# Worked problem: Bessel filtering of word-line voltage ripple

## Problem

A vertical string of gate-all-around memory cells is modelled as an infinitely long circular cylinder of radius $R_g$ with its axis along $z$. The word lines form the outer surface and impose the potential on it. The interior has a uniform, isotropic permittivity $\varepsilon$ and contains no charge, either trapped or mobile. The channel is represented by the surface $r=r_c$ inside this medium: it is the place where the potential is evaluated, and it carries no charge itself. The two radii are assumed parameters, and all numerical results belong to this model.

The gate surface is divided into bands of equal width, held alternately at the static potentials $V_H$ and $V_L$, with abrupt steps between them. The **pitch** $P$ is the full repeat distance of this pattern, one high band plus one low band, so each band has width $P/2$. The origin $z=0$ lies at the centre of a high band. The **ripple** is the part of the potential that depends on $z$, and the **amplitude** of a harmonic is its peak value, half its peak-to-peak swing.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Pitch of the bias pattern | $P$ | 60 nm | given |
| High bias | $V_H$ | 8 V | given |
| Low bias | $V_L$ | 2 V | given |
| Limit on the third harmonic in part (f) | $V_{\mathrm{lim}}$ | 20 mV | given |
| Radius of the gate surface | $R_g$ | 50 nm | assumed |
| Radius of the channel | $r_c$ | 32 nm | assumed |

**(a)** Expand the gate potential in a Fourier series and find the amplitudes of the fundamental and the third harmonic.

**(b)** Derive the factor by which a sinusoidal component of the gate potential is reduced at radius $r$.

**(c)** Prove that this factor decreases as the period of the component gets shorter.

**(d)** Find the amplitude of the third harmonic at the channel, in the potential and in the axial field, and compare it with the fundamental. Bound the contribution of all higher harmonics to the potential.

**(e)** Compare the attenuation with that at the same depth below a flat gate.

**(f)** Find the effect of doubling the pitch, and the largest pitch at which the amplitude of the third harmonic at the channel does not exceed $V_{\mathrm{lim}}$.

## Solution

### (a) Harmonics of the step pattern

Define the mean bias, the step height and the fundamental wavenumber by

$$
V_0=\frac{V_H+V_L}{2},\qquad \Delta V=V_H-V_L,\qquad k=\frac{2\pi}{P}.
$$

The data give $V_0=$ 5.0 V, $\Delta V=$ 6.0 V and $k=$ 0.1047 nm$^{-1}$.

Within one period the gate potential $V_g(z)$ equals $V_H$ for $|z|<P/4$ and $V_L$ for $P/4<|z|<P/2$. It is even in $z$, so its Fourier series consists of cosines:

$$
V_g(z)=V_0+\sum_{n=1}^{\infty}a_n\cos(nkz). \tag{1}
$$

Using the evenness to integrate over half a period, and noting that $kP/4=\pi/2$,

$$
a_n=\frac{4}{P}\left[V_H\int_0^{P/4}\cos(nkz)\,dz+V_L\int_{P/4}^{P/2}\cos(nkz)\,dz\right]
=\frac{2\,\Delta V}{n\pi}\sin\frac{n\pi}{2}. \tag{2}
$$

The even coefficients vanish. The odd ones alternate in sign and fall off as $1/n$. The first two are

- $a_1=2\Delta V/\pi=$ 3.820 V, with period 60 nm;
- $a_3=-2\Delta V/(3\pi)=$ −1.273 V, with period $P/3=$ 20 nm.

At the gate the third harmonic therefore has one third of the amplitude of the fundamental. Its negative sign means that it opposes the fundamental at the centre of each band.

### (b) The transfer factor

With no charge in the cylinder, Gauss's law reads $\nabla\cdot(\varepsilon\nabla\phi)=0$. Because $\varepsilon$ is uniform it divides out, and its value does not enter the problem. We seek the bounded potential that shares the symmetries of the boundary data: independent of the azimuth, even in $z$ and periodic with period $P$. It obeys Laplace's equation in the form

$$
\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{\partial^2\phi}{\partial z^2}=0,
\qquad \phi(R_g,z)=V_g(z). \tag{3}
$$

Write $\phi=f_0(r)+\sum_{n\ge1}f_n(r)\cos(nkz)$. The cosines are orthogonal over a period, so each coefficient satisfies an equation of its own. For the mean, $(rf_0')'=0$ gives $f_0=A+B\ln r$. Boundedness on the axis requires $B=0$, and the boundary condition gives $f_0=V_0$. The mean bias reaches every radius undiminished.

For a component of wavenumber $q=nk>0$, the second derivative in $z$ produces a factor $-q^2$, and the radial function obeys

$$
\frac{d^2f}{dr^2}+\frac{1}{r}\frac{df}{dr}-q^2f=0. \tag{4}
$$

In the dimensionless variable $x=qr$ this is the modified Bessel equation of order zero. Substituting the series $\sum_m c_mx^{2m}$ gives the recurrence $(2m)^2c_m=c_{m-1}$. With $c_0=1$ the result is the modified Bessel function

$$
I_0(x)=\sum_{m=0}^{\infty}\frac{(x/2)^{2m}}{(m!)^2}. \tag{5}
$$

The second independent solution, $K_0(x)$, diverges logarithmically at $x=0$ and is excluded because the axis belongs to the domain. Hence $f$ is proportional to $I_0(qr)$. By (5), $I_0\ge1$ for real arguments, so we may divide by $I_0(qR_g)$ to match the value at the gate. A gate component $a\cos(qz)$ then arrives at radius $r$ as $a\,T(q,r)\cos(qz)$, with the transfer factor

$$
\boxed{\,T(q,r)=\frac{I_0(qr)}{I_0(qR_g)}\,} \tag{6}
$$

This factor is real and positive, so the component keeps its period, its sign and the positions of its extrema. For the fundamental, $q=2\pi/P$, and the component at radius $r$ is

$$
a_1\cos\left(\frac{2\pi z}{P}\right)\frac{I_0(2\pi r/P)}{I_0(2\pi R_g/P)}.
$$

Superposing all the harmonics of (2), with the abbreviation $T_n(r)=T(nk,r)$, gives

$$
\phi(r,z)=V_0+\frac{2\,\Delta V}{\pi}\sum_{n=1,3,5,\ldots}\frac{(-1)^{(n-1)/2}}{n}\,T_n(r)\cos(nkz). \tag{7}
$$

Equations (6) and (7) rest on the premises used above: electrostatics, a potential prescribed on the whole surface of an infinitely long cylinder, uniform permittivity and no interior charge.

### (c) Shorter periods are filtered more strongly

We use the representation

$$
I_0(x)=\frac{1}{\pi}\int_0^{\pi}e^{x\cos\theta}\,d\theta. \tag{8}
$$

To verify it, expand the exponential. Odd powers of $\cos\theta$ average to zero over the interval, while $\cos^{2m}\theta$ averages to $(2m)!/[4^m(m!)^2]$, which reproduces (5).

Now introduce the logarithmic derivative $h(x)=I_0'(x)/I_0(x)=I_1(x)/I_0(x)$, where $I_1=I_0'$ is the modified Bessel function of order one. Let $\langle\cdots\rangle$ denote an average over $0\le\theta\le\pi$ with the positive weight $e^{x\cos\theta}$. Differentiating (8) once and twice gives

$$
h(x)=\langle\cos\theta\rangle,\qquad
h'(x)=\langle\cos^2\theta\rangle-\langle\cos\theta\rangle^2>0. \tag{9}
$$

The derivative is positive because it is the variance of a quantity that is not constant. Thus $h$ starts from $h(0)=0$ and increases strictly, and as an average of $\cos\theta$ it stays below 1.

Since $\partial\ln I_0(qs)/\partial s=q\,h(qs)$, integration from $s=r$ to $s=R_g$ turns (6) into

$$
T(q,r)=\exp\left[-\int_r^{R_g}q\,h(qs)\,ds\right]. \tag{10}
$$

The quantity $q\,h(qs)$ is the local attenuation per unit radial distance. It is positive for $s>0$, so $T<1$ for $r<R_g$, and each component weakens steadily toward the axis. At fixed $s>0$ both $q$ and $h(qs)$ increase with $q$. Therefore **$T(q,r)$ decreases strictly with $q$ at every interior radius**. The cylinder is a spatial low-pass filter: a higher harmonic is attenuated more than a lower one, and each harmonic is attenuated more when the pitch is reduced.

### (d) The ripple at the channel

The channel lies a distance $d=R_g-r_c=$ 18 nm inside the gate. For the third harmonic the wavenumber is $3k=$ 0.3142 nm$^{-1}$, and the arguments of the Bessel functions are the pure numbers

$3kr_c=$ (0.3142 nm$^{-1}$)(32 nm) = 10.05,

$3kR_g=$ (0.3142 nm$^{-1}$)(50 nm) = 15.71.

The table lists the steps of the evaluation of (6) for both harmonics. Its last row uses $I_0(0)=1$, so that $T_n(0)=1/I_0(nkR_g)$.

| Quantity | $n=1$ | $n=3$ |
|---|---|---|
| $nkr_c$ | 3.351 | 10.05 |
| $nkR_g$ | 5.236 | 15.71 |
| $I_0(nkr_c)$ | 6.513 | 2961 |
| $I_0(nkR_g)$ | 33.65 | 6.735 × 10⁵ |
| $T_n(r_c)$ | 0.194 | 0.00440 |
| Amplitude at the gate (V) | 3.82 | 1.27 |
| Amplitude at the channel (mV) | 739 | 5.60 |
| Amplitude on the axis (mV) | 113 | 0.00189 |

The amplitude of the third harmonic at the channel is

$|a_3|\,T_3(r_c)=$ (1.273 V)(0.00440) = **5.60 mV**.

Its transfer factor is smaller than that of the fundamental by a factor of 44.0. The ratio of the two amplitudes, which is 1/3 at the gate, falls to $T_3/(3T_1)=$ 0.757 % at the channel.

**Higher harmonics.** For $n\ge5$ and $s\ge r_c$, the monotonic rise of $h$ gives $h(nks)\ge h(5kr_c)$. Equation (10) then yields

$$
T_n(r_c)\le\rho^{\,n},\qquad \rho=\exp[-kd\,h(5kr_c)]<1.
$$

Let $\delta\phi$ be the sum of the terms with $n\ge5$ in (7) at $r=r_c$. Replacing each cosine by 1 in magnitude and each $1/n$ by $1/5$ leaves a geometric series in $\rho^2$:

$$
|\delta\phi|\le\frac{2\,\Delta V}{5\pi}\,\frac{\rho^5}{1-\rho^2}. \tag{11}
$$

Here $h(5kr_c)=$ 0.9697 and $\rho=$ 0.1608, so $|\delta\phi|\le$ 0.0842 mV at every $z$. This bound is 1.50 % of the amplitude of the third harmonic. To within it, the channel potential is

$\phi(r_c,z)\approx$ 5.0 V + (739.2 mV) $\cos(kz)$ − (5.60 mV) $\cos(3kz)$.

Every odd harmonic changes sign between $z=0$ and $z=P/2$. The potential difference along the channel between the centre of a high band and the centre of a low band is therefore $2(a_1T_1+a_3T_3)=$ 1.47 V, with an error of at most twice the bound (11). This is 24.5 % of the step applied at the gate.

**Axial field.** The geometric decay of $T_n(r_c)$ permits differentiation of (7) term by term. The factor $nk$ from the derivative cancels the $1/n$ of the Fourier coefficient:

$$
E_z(r_c,z)=-\frac{\partial\phi}{\partial z}
=\frac{4\,\Delta V}{P}\sum_{n=1,3,5,\ldots}(-1)^{(n-1)/2}\,T_n(r_c)\sin(nkz). \tag{12}
$$

The prefactor is $4\Delta V/P=$ 4(6.0 V)/(60 nm) = 400 mV/nm. Multiplying by the transfer factors gives field amplitudes of 77.4 mV/nm for the fundamental and **1.76 mV/nm** for the third harmonic. Their ratio is $T_3/T_1=$ 2.27 %, three times the corresponding ratio in the potential.

### (e) Comparison with a flat gate

Consider a charge-free half-space of uniform permittivity whose plane surface carries the component $a\cos(qz)$. At depth $y$ the amplitude obeys $f''=q^2f$, and the bounded solution is $a\,e^{-qy}$. The planar transfer factor at depth $d$ is thus $e^{-qd}$. Since $h<1$, the integral in (10) is smaller than $qd$, and

$$
T(q,r_c)>e^{-qd}. \tag{13}
$$

At equal depth, more ripple survives inside the cylinder than below the flat gate.

The size of the difference follows from (8) at large argument. For $x\gg1$ the integrand is concentrated near $\theta=0$. Laplace's method, with $\cos\theta\approx1-\theta^2/2$, gives

$$
I_0(x)\simeq\frac{e^x}{\pi}\int_0^\infty e^{-x\theta^2/2}\,d\theta=\frac{e^x}{\sqrt{2\pi x}}.
$$

When $qr_c\gg1$ this form applies to both the numerator and the denominator of (6), so

$$
T(q,r_c)\simeq\sqrt{\frac{R_g}{r_c}}\;e^{-qd}. \tag{14}
$$

In this limit the curvature contributes a factor that is independent of wavenumber, here $\sqrt{R_g/r_c}=$ 1.25. The dependence on pitch lies in the exponential, whose decay length $1/q$ is 9.55 nm for the fundamental and 3.18 nm for the third harmonic.

| Transfer factor at the channel | $n=1$ | $n=3$ |
|---|---|---|
| Flat gate, $e^{-nkd}$ | 0.1518 | 0.003500 |
| Large-argument form (14) | 0.1898 | 0.004376 |
| Bessel ratio (6) | 0.1935 | 0.004397 |

For the third harmonic the planar factor lies 20 % below the Bessel ratio. Equation (14) lies 0.49 % below it for the third harmonic and 1.9 % below it for the fundamental, whose arguments are smaller.

### (f) Dependence on pitch

The coefficients (2) do not depend on $P$. At fixed biases and radii, a change of pitch therefore acts on the amplitudes through the transfer factors alone.

Doubling the pitch to 120 nm, so that each band is 60 nm wide, halves every Bessel argument. Equation (6) then gives $T_1=$ 0.509 and $T_3=$ 0.0748. The amplitude of the fundamental at the channel becomes 1.95 V, larger than before by a factor of 2.63. That of the third harmonic becomes 95.2 mV, larger by a factor of 17.0.

The limit $V_{\mathrm{lim}}$ lies between the amplitudes of the third harmonic at the original and the doubled pitch. By part (c) that amplitude increases strictly with pitch, and it does so continuously, so it reaches the limit at a single pitch $P_*$ between the two. With $q=6\pi/P_*$ the condition is

$$
\frac{I_0(6\pi r_c/P_*)}{I_0(6\pi R_g/P_*)}=T_*,\qquad T_*=\frac{V_{\mathrm{lim}}}{|a_3|}. \tag{15}
$$

The required transfer factor is $T_*=$ (20 mV)/(1.273 V) = 0.0157. Replacing the Bessel ratio by (14) and taking logarithms gives an estimate in closed form:

$$
P_*\simeq\frac{6\pi d}{\ln\left(\sqrt{R_g/r_c}\,/\,T_*\right)}. \tag{16}
$$

The numerator is 339.3 nm and the denominator is 4.377, so the estimate is 77.5 nm. Solving (15) numerically gives

$P_*=$ **77.4 nm**.

In this model the amplitude of the third harmonic at the channel stays at or below 20 mV for every pitch up to $P_*$, including the given pitch of 60 nm.

The third harmonic climbs much more steeply with pitch than the fundamental on the logarithmic scale of the figure, and it crosses $V_{\mathrm{lim}}$ at $P_*=$ 77.4 nm. The curves are the channel amplitudes $|a_n|\,T_n(r_c)$ from (2) and (6), with $\Delta V=$ 6.0 V, $R_g=$ 50 nm and $r_c=$ 32 nm held fixed. The flat-gate amplitudes $|a_n|\,e^{-nkd}$ at the same depth follow the same trend but lie below those in the cylinder at every pitch, as (13) requires.

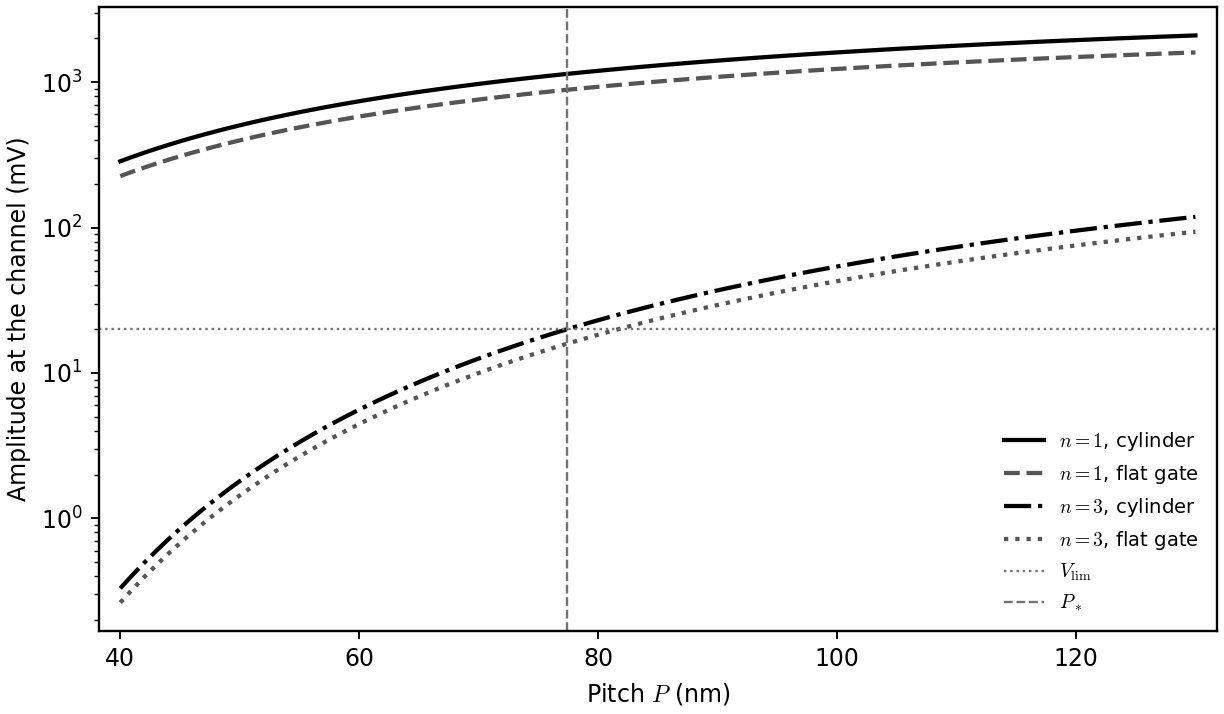

